**Student.** ROHF and UHF minimise the same energy expression. If my ROHF calculation has converged, its orbital gradient is zero. So the determinant must be a stationary point of UHF as well.

**Lecturer.** A gradient is zero with respect to certain variations, and the two methods allow different ones. Let me fix the premises first.

- The orbitals are real and orthonormal. Closed orbitals $i,j$ hold an $\alpha$ and a $\beta$ electron, open orbitals $t$ hold one $\alpha$ electron each, and virtual orbitals $a$ are empty.
- Integrals are in charge-cloud notation: $(pq|rs)$ is the repulsion between the distributions $pq$ and $rs$.
- The density matrices are $P^\alpha=\sum_j jj^T+\sum_t tt^T$ and $P^\beta=\sum_j jj^T$, with $P=P^\alpha+P^\beta$.

The energy of any single determinant is

$$E=\sum_{pq}h_{pq}P_{pq}+\tfrac12\sum_{pqrs}\Big[P_{pq}P_{rs}(pq|rs)-\sum_\sigma P^\sigma_{pq}P^\sigma_{rs}(ps|rq)\Big].$$

Define the Fock matrices

$$F^\sigma_{pq}=h_{pq}+\sum_{rs}\big[P_{rs}(pq|rs)-P^\sigma_{rs}(ps|rq)\big].$$

Now change $P^\sigma$ to $P^\sigma+\delta^\sigma$, with $\delta=\delta^\alpha+\delta^\beta$. The energy is quadratic in the densities, so its expansion stops at second order:

$$\Delta E=\sum_\sigma\mathrm{tr}(F^\sigma\delta^\sigma)+\tfrac12\sum_{pqrs}\Big[\delta_{pq}\delta_{rs}(pq|rs)-\sum_\sigma\delta^\sigma_{pq}\delta^\sigma_{rs}(ps|rq)\Big].\tag{1}$$

**Student.** And the variations?

**Lecturer.** In spin $\sigma$, replace $i$ by $\cos\theta_\sigma\,i+\sin\theta_\sigma\,a$. Subtracting the old projector from the new one gives

$$\delta^\sigma=\sin^2\theta_\sigma\,(aa^T-ii^T)+\sin\theta_\sigma\cos\theta_\sigma\,(ia^T+ai^T).\tag{2}$$

The first piece is of second order in the angle. The second piece gives the slope

$$\left.\frac{\partial E}{\partial\theta_\sigma}\right|_0=2F^\sigma_{ia}.\tag{3}$$

ROHF uses one set of spatial orbitals, so $\theta_\alpha=\theta_\beta$. Its condition is that the sum of the two slopes vanishes:

$$F^\alpha_{ia}+F^\beta_{ia}=0.\tag{4}$$

UHF lets the angles vary separately and requires each slope to vanish.

## The residual element

**Student.** A sum can vanish because both terms vanish. Why shouldn't that happen here?

**Lecturer.** Subtract the Fock matrices. The one-electron and Coulomb parts cancel, and the exchange parts differ by the open shells:

$$F^\beta_{pq}-F^\alpha_{pq}=\sum_{rs}(P^\alpha-P^\beta)_{rs}(ps|rq)=\sum_t(pt|tq)\equiv K^{\rm open}_{pq}.\tag{5}$$

Equations (4) and (5) are two linear equations for two unknowns. Their solution is

$$\boxed{F^\alpha_{ia}=-F^\beta_{ia}=-\tfrac12\sum_t(it|ta)=-\tfrac12K^{\rm open}_{ia}}\tag{6}$$

Both elements vanish if and only if $K^{\rm open}_{ia}=0$.

**Student.** But the Fock matrix I diagonalise has a zero in the $ia$ position.

**Lecturer.** That zero is condition (4), written for the average $\bar F=\frac12(F^\alpha+F^\beta)$. The average hides two elements of equal size and opposite sign.

**Student.** What about rotations that involve the open orbitals? They might leave residuals too.

**Lecturer.** Rotate $i$ and $t$ among themselves. Both are occupied in the $\alpha$ determinant, so $P^\alpha$ is unchanged and the ROHF condition is $F^\beta_{it}=0$. Rotate $t$ and $a$: both are empty in the $\beta$ determinant, so the condition is $F^\alpha_{ta}=0$. These are the UHF conditions for the same pairs. The remaining UHF conditions are $F^\alpha_{ia}=0$ and $F^\beta_{ia}=0$. A converged ROHF determinant is therefore a UHF stationary point if and only if $K^{\rm open}_{ia}=0$ for every closed–virtual pair.

**Student.** Then why call it an instability? I thought that meant a negative curvature at a stationary point.

**Lecturer.** Here the word means something simpler: the energy has a nonzero slope. By (3) and (6), the slopes along $\theta_\alpha$ and $\theta_\beta$ are $-K^{\rm open}_{ia}$ and $+K^{\rm open}_{ia}$. Steepest descent in this plane turns the two spins in opposite directions by equal amounts. No negative curvature is needed.

## The energy of one polarised pair

**Student.** How far down does it go?

**Lecturer.** Take one pair $i,a$, hold all other orbitals fixed, and set $\theta_\alpha=\theta$, $\theta_\beta=-\theta$. These are the premises of the one-pair result. I write $K$ for $K^{\rm open}_{ia}$, $s=\sin^2\theta$ and $q=\sin\theta\cos\theta$. Orbital energies are defined by the averaged Fock matrix, $\varepsilon_p=\bar F_{pp}$.

**Student.** Why the average? The $\alpha$ electron sees $F^\alpha$.

**Lecturer.** And the $\beta$ electron sees $F^\beta$. Put (2) into the linear term of (1) and add the spins:

$$s\sum_\sigma(F^\sigma_{aa}-F^\sigma_{ii})+2q(F^\alpha_{ia}-F^\beta_{ia})=2s(\varepsilon_a-\varepsilon_i)-2qK.$$

The sum over spins produces the average by itself.

Next comes the Coulomb part. The pieces proportional to $q$ cancel in the total density, which leaves $\delta=2s(aa^T-ii^T)$ and the energy

$$2s^2\big[(aa|aa)+(ii|ii)-2(ii|aa)\big].$$

In the exchange part, each spin contributes

$$-\tfrac12s^2\big[(aa|aa)+(ii|ii)-2(ia|ia)\big]-q^2\big[(ii|aa)+(ia|ia)\big],$$

plus a cross term proportional to $sq$. The cross term changes sign with $q$, so it cancels between the spins.

**Student.** So I double the exchange line and add everything.

**Lecturer.** Yes, and then use $q^2=s-s^2$. The terms linear in $s$ combine into

$$D=\varepsilon_a-\varepsilon_i-(ii|aa)-(ia|ia),\tag{7}$$

and the terms in $s^2$ combine into

$$W=(aa|aa)+(ii|ii)-2(ii|aa)+4(ia|ia).$$

The result holds for any angle:

$$\Delta E(\theta)=-K\sin2\theta+2D\sin^2\theta+W\sin^4\theta.\tag{8}$$

**Student.** For small angles that is $-2K\theta+2D\theta^2$. The minimum is at $\theta=K/(2D)$, with depth $K^2/(2D)$. But I dropped higher-order terms. How do I know they don't spoil it?

**Lecturer.** Bound the energy from both sides. Assume $D>0$. For the Coulomb interaction $W\ge0$: its first three terms are the self-repulsion of the distribution $a^2-i^2$, and $(ia|ia)$ is the self-repulsion of $ia$. Dropping the $W$ term can therefore only lower the right-hand side of (8):

$$\Delta E\ \ge\ D-D\cos2\theta-K\sin2\theta\ \ge\ D-\sqrt{D^2+K^2}\ \ge\ -\frac{K^2}{2D}.\tag{9}$$

The last step follows from $D^2+K^2\le(D+K^2/2D)^2$. So the lowering cannot exceed $K^2/(2D)$. On the other side, inserting $\theta=K/(2D)$ in (8) gives $-K^2/(2D)+O(K^4)$ at fixed $D$ and $W$. The minimum lies between these two values, hence

$$\boxed{E_{\rm ROHF}-E_{\min}=\frac{(K^{\rm open}_{ia})^2}{2D}+O(K^4)}\tag{10}$$

**Student.** The sign of $K$ depends on the sign I choose for orbital $a$.

**Lecturer.** Changing that sign reverses both $K$ and $\theta$. The lowering contains $K^2$ and stays the same.

## The price in spin

**Student.** The lower determinant is still a doublet, if there is one open shell?

**Lecturer.** Test it. In units of $\hbar^2$, $S^2=S_-S_++S_z(S_z+1)$. For a determinant $\Psi$ with fixed $S_z$,

$$\langle S^2\rangle=S_z(S_z+1)+\lVert S_+\Psi\rVert^2.$$

$S_+$ turns one $\beta$ electron at a time into an $\alpha$ electron. For an unpolarised closed orbital $j$ the result vanishes, because $j$ already holds an $\alpha$ electron. What remains is the polarised pair, with orbitals

$$i_\alpha=\cos\theta\,i+\sin\theta\,a,\qquad i_\beta=\cos\theta\,i-\sin\theta\,a.$$

After the flip, both are occupied with spin $\alpha$. Their overlap is $\cos2\theta$, and both are orthogonal to all other occupied orbitals. The squared norm of the flipped determinant is the determinant of its overlap matrix:

$$\lVert S_+\Psi\rVert^2=1-\cos^22\theta=\sin^22\theta.\tag{11}$$

**Student.** At $\theta=0$ it vanishes, so ROHF is a pure spin state. And at the minimum?

**Lecturer.** First bound the angle. At the minimum $\Delta E\le0$, so (8) gives $2D\sin^2\theta\le|K\sin2\theta|\le2|K||\sin\theta|$, hence $|\sin\theta|\le|K|/D$. Since $\theta$ and $\theta+\pi$ describe the same determinant, take $\theta$ near zero. Setting the derivative of (8) to zero gives

$$D\sin2\theta=K\cos2\theta-2W\sin^3\theta\cos\theta=K+O(K^3).$$

Therefore

$$\boxed{\langle S^2\rangle-S_z(S_z+1)=\left(\frac{K^{\rm open}_{ia}}{D}\right)^2+O(K^4)}\tag{12}$$

## The allyl π system

**Student.** Show me a case where I can check every integral.

**Lecturer.** Take the allyl radical as a model: three π electrons on sites 1, 2, 3 in a chain, one orthonormal orbital per site. The premises are:

- Neighbours are coupled by the hopping element $-\tau$.
- The repulsion integrals are $(\mu\mu|\nu\nu)=\gamma_{\mu\nu}$, and all other site integrals are zero. The values are $U$ on one site, $V_1$ between neighbours and $V_2$ between the ends.
- Each site carries a core of charge one, so $h_{\mu\mu}=-\sum_{\nu\ne\mu}\gamma_{\mu\nu}$. A common site energy is set to zero.

Try the orbitals

$$i=\big(\tfrac12,\tfrac1{\sqrt2},\tfrac12\big),\quad t=\big(\tfrac1{\sqrt2},0,-\tfrac1{\sqrt2}\big),\quad a=\big(\tfrac12,-\tfrac1{\sqrt2},\tfrac12\big).$$

**Student.** Those are the orbitals without repulsion. You have to prove that they are self-consistent.

**Lecturer.** The averaged density $\bar P=ii^T+\frac12tt^T$ has $\frac12$ on every site, $\frac1{2\sqrt2}$ between neighbours and zero between the ends. So $\bar F$ has $U/2$ on every site, $-(\tau+V_1/2\sqrt2)$ between neighbours and zero between the ends. The three trial orbitals are its eigenvectors, which gives $\bar F_{ia}=0$ and

$$\varepsilon_a-\varepsilon_i=2\sqrt2\,\tau+V_1.$$

Reflection exchanges the ends. It leaves $i$ and $a$ unchanged and reverses $t$, so $F^\beta_{it}=F^\alpha_{ta}=0$. All ROHF conditions hold.

Now the integrals. The products $it$ and $ta$ are both $\frac1{2\sqrt2}(1,0,-1)$, the squares $i^2$ and $a^2$ are both $(\frac14,\frac12,\frac14)$, and $ia=(\frac14,-\frac12,\frac14)$. Hence

$$K=(it|ta)=\frac{U-V_2}{4},$$

$$(ii|aa)=\frac{3U}8+\frac{V_1}2+\frac{V_2}8,\qquad(ia|ia)=\frac{3U}8-\frac{V_1}2+\frac{V_2}8,$$

and with (7)

$$D=2\sqrt2\,\tau+V_1-\frac{3U+V_2}{4},\qquad W=4(ia|ia)=\frac{3U-4V_1+V_2}{2}.$$

**Student.** One objection is left. You forced the two angles to be opposite. UHF varies them separately, and then the minimum of (8) need not be stationary.

**Lecturer.** In this model a symmetry makes it stationary. Let $S={\rm diag}(1,-1,1)$, which exchanges $i$ with $a$ and keeps $t$. Replace $P^\alpha$ by $1-SP^\beta S$ and $P^\beta$ by $1-SP^\alpha S$. This maps the angles $(\theta_\alpha,\theta_\beta)$ to $(-\theta_\beta,-\theta_\alpha)$. Check the energy term by term:

- Elements between neighbours change sign twice, so the hopping energy stays.
- Elements between different sites enter the exchange energy squared and summed over spin, so that stays.
- Net site charges $P_{\mu\mu}-1$ all change sign. The cores and the intersite Coulomb terms contain their products, apart from a constant, so these stay.
- The on-site energy $U\sum_\mu P^\alpha_{\mu\mu}P^\beta_{\mu\mu}$ changes by $U(3-\sum_\mu P_{\mu\mu})$, which is zero for three electrons.

Thus $E(\theta_\alpha,\theta_\beta)=E(-\theta_\beta,-\theta_\alpha)$. At a point $(\theta,-\theta)$, the slope for a common shift of both angles must vanish. The minimum of (8) is then stationary in both angles. Reflection removes the slopes that involve $t$, so it is a UHF stationary point.

**Student.** Then give me numbers.

**Lecturer.** I take assumed model parameters: $\tau=$ 2.4 eV, $U=$ 11 eV, $V_1=$ 7 eV and $V_2=$ 5.5 eV. They give

$$K=1.38\ \text{eV},\qquad D=4.16\ \text{eV},\qquad W=5.25\ \text{eV}.$$

The residual elements are $F^\alpha_{ia}=$ −0.688 eV and $F^\beta_{ia}=$ 0.688 eV. Here are the leading terms of (10) and (12) beside the numerical minimum of (8):

| Quantity | Leading term | Minimum of (8) |
|---|---|---|
| Angle $\theta$ (rad) | 0.165 | 0.155 |
| Energy lowering (eV) | 0.227 | 0.218 |
| $\langle S^2\rangle-\frac34$ | 0.109 | 0.0932 |

**Student.** The lowering at the minimum is smaller than the leading term, as (9) demands.

**Lecturer.** And its determinant is a UHF stationary point of the model, below the converged ROHF energy and no longer a pure doublet.

The plot below shows the energy change of the allyl model for equal angles, $\theta_\alpha=\theta_\beta=\theta$, and for opposite angles, $\theta_\alpha=-\theta_\beta=\theta$, with $\tau=$ 2.4 eV, $U=$ 11 eV, $V_1=$ 7 eV and $V_2=$ 5.5 eV. At $\theta=0$, the ROHF determinant, the equal-angle curve has its minimum, while the opposite-angle curve passes through with a nonzero slope and descends to its minimum at $\theta=$ 0.155 rad.

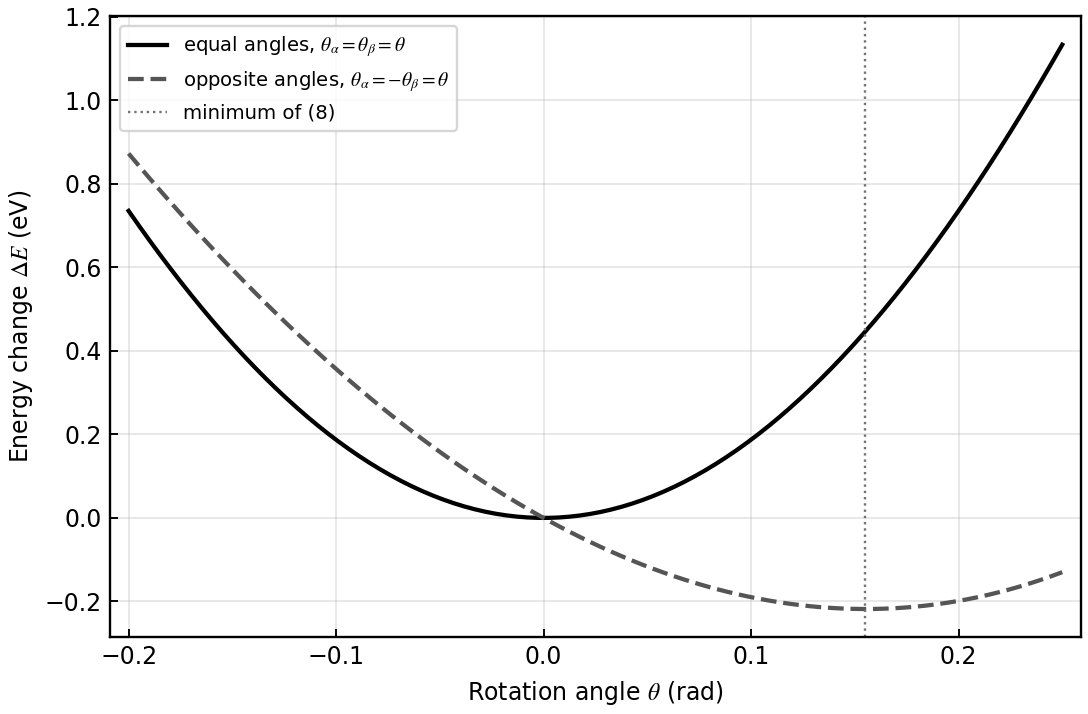

